Screening of a proton in jellium: two dielectric functions and the vertex

Premises and scales

Take a uniform, spin-unpolarized electron gas of density n at zero temperature on a rigid neutralizing background. A fixed point charge Z perturbs it, and we work in static linear response. In Hartree atomic units, n = 3/(4π rs³), kF = (3π²n)^(1/3), the Coulomb interaction is v = 4π/q², and the Fermi-level density of states for both spins is N₀ = kF/π².

Besides Z, the response at wave number q contains two independent dimensionless numbers:

x = q/(2kF),  λ = 1/(πkF) ∝ rs.

The Lindhard response is χ₀ = −N₀F(x), with

F = 1/2 + [(1 − x²)/(4x)] ln|(1 + x)/(1 − x)|.

For x < 1, F = 1 − Σ x^(2j)/(4j² − 1), summed over j ≥ 1. The identity F(x) + F(1/x) = 1 covers x > 1, so F falls monotonically from 1 to 0. The screening strength is P = −vχ₀ = λF/x².

Two probes

The bare potential energy of an electron is V = −Zv. A test particle of the same charge feels V plus the Hartree term of the induced density δn. An electron also feels exchange and correlation, which define the spin-symmetric local-field factor G ≡ G₊:

V_t = V + vδn,  V_e = V + v(1 − G)δn,  δn = χ₀V_e.

Solving with V_t = V/ε and V_e = V/ε_e gives

ε_e = 1 − v(1 − G)χ₀ = 1 + (1 − G)P,
ε = 1 − vχ₀/(1 + vGχ₀) = 1 + ΛP,
Λ = 1/(1 + vGχ₀) = 1/(1 − GP).

Hence ε = Λε_e. Two test charges interact through v/ε, and an electron and a test charge through Λv/ε. The vertex Λ is the ratio V_e/V_t.

With u the energy per electron, the compressibility κ obeys 1/κ = n² d²(nu)/dn², and its free-gas value is κ₀ = N₀/n². The compressibility sum rule states that vG → −d²(nu_xc)/dn² as q → 0, where u_xc is the exchange-correlation part of u. Therefore

Λ(0) = κ/κ₀ ≡ K.

The model

We assume u_xc = −3kF/(4π), the exchange energy. The sum rule then gives G → x² and K = 1/(1 − λ). For finite x we assume

G = x²/(1 + x²/g),  0 < g < 1,

with an assumed plateau g = 0.5. All results below belong to this model.

Small and large wave number

For x → 0 and λ ≠ 1, inserting F ≈ 1 − x²/3 gives

Λ = K[1 − Kλ(1/3 + 1/g)x² + O(x⁴)],
ε = Kλ/x² + 1 − K²λ(1/3 + λ/g) + O(x²),
ε_e = λ/x² + 1 − 4λ/3 + O(x²).

Thus V_t → −Z/(KN₀), while V_e → −Z/N₀ regardless of G. The cloud holds δn(q → 0) = Z electrons.

For x → ∞, F ≈ 1/(3x²) + 1/(15x⁴) and G ≈ g − g²/x². With p = λ/(3x⁴),

Λ − 1 = gp[1 + (1/5 − g)/x² + …],
ε − 1 = p[1 + 1/(5x²) + …],
ε_e − 1 = p[1 − g + ((1 − g)/5 + g²)/x² + …].

The electron's screening correction tends to the fraction 1 − g of the test charge's.

G reaches half its plateau at x = √g, and F = 1/2 at x = 1. Define the screening crossovers x_t and x_e by ε = 2 and ε_e = 2. For small λ the small-x forms give

x_t² ≈ λ(1 + 2λ/3),  x_e² ≈ λ(1 − 4λ/3).

High and low density

The product GP = λF/(1 + x²/g) falls monotonically from λ to 0. At high density, Λ = 1 + λF/(1 + x²/g) + O(λ²), so the two dielectric functions merge. For λ < 1, Λ decreases from K to 1.

K diverges at λ = 1, that is at rs = 6.03. For λ > 1, Λ has a pole at the point x_p where GP = 1. The expansions above locate it:

x_p² ≈ (λ − 1)/(1/3 + 1/g) for λ just above 1,
x_p² ≈ √(gλ/3) + (1/5 − g)/2 for λ → ∞.

For x < x_p, both Λ and ε are negative. Since G < 1, ε_e stays above 1 and δn stays finite. For λ → ∞ at fixed x,

1/ε ≈ −G/(1 − G) + 1/[(1 − G)²P].

The screening cloud

Fourier inversion of δn = ZP/ε_e gives the density at the charge. The energy of order Z² is E₂ = ½∫Vδn d³q/(2π)³. With x running from 0 to ∞,

δn(r = 0)/n = 12Zλ ∫(F/ε_e) dx,
E₂ = −(2kF Z²/π) ∫(P/ε_e) dx.

For λ → 0, screening acts at x ~ √λ, where 1 − 1/ε_e ≈ P/ε_e ≈ λ/(x² + λ), whose integral is π√λ/2. In the density this is subtracted from ∫F dx = π²/8, obtained by integrating the series termwise. In the energy it is the leading term, and the region x ~ 1 adds λ∫(F − 1)/x² dx = −π²λ/8. So

δn(r = 0)/n ≈ (3π²/2)Zλ[1 − (4/π)√λ],
E₂ ≈ −Z²kF√λ [1 − (π/4)√λ].

The leading terms scale as Z rs and Z²/√rs. G enters neither them nor their first corrections.

Proton at rs = 3

Here kF = 0.640 per bohr, λ = 0.498 and K = 1.99. At long wavelength an electron feels about twice the potential that a test charge feels. The full expressions give:

x = 1/4:  Λ = 1.764,  ε = 14.744,  ε_e = 8.360
x = 1/2:  Λ = 1.434,  ε = 3.602,  ε_e = 2.513
x = 1:  Λ = 1.090,  ε = 1.271,  ε_e = 1.166
x = 2:  Λ = 1.005,  ε = 1.011,  ε_e = 1.006

The crossovers lie at x_t = 0.710 and x_e = 0.588. For Z = 1, numerical integration gives δn(r = 0)/n = 3.98 and E₂ = −8.29 eV. Setting G = 0 gives 3.77 and −7.76 eV, so the local field raises the contact density and lowers the energy.

The dielectric functions ε and ε_e and their ratio Λ are plotted against x on logarithmic axes, for rs = 3 and g = 0.5. At small x both dielectric functions grow as 1/x² and run parallel, while Λ levels off toward K = 1.99, which at this density happens to lie just below the crossover level 2. With increasing x, ε_e falls through 2 at x_e and ε only later at x_t, and beyond x = 1 all three curves approach 1.

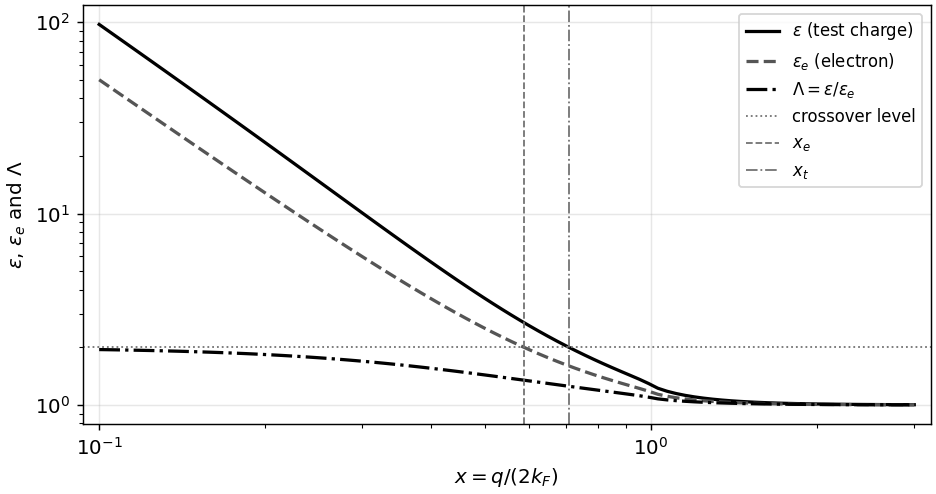

The crossover in charge, where δn(r = 0) equals n, is Z = 0.251. The proton lies above it: its density change at the origin is not small, and the values for Z = 1 are the lowest-order terms of the model's expansion in Z.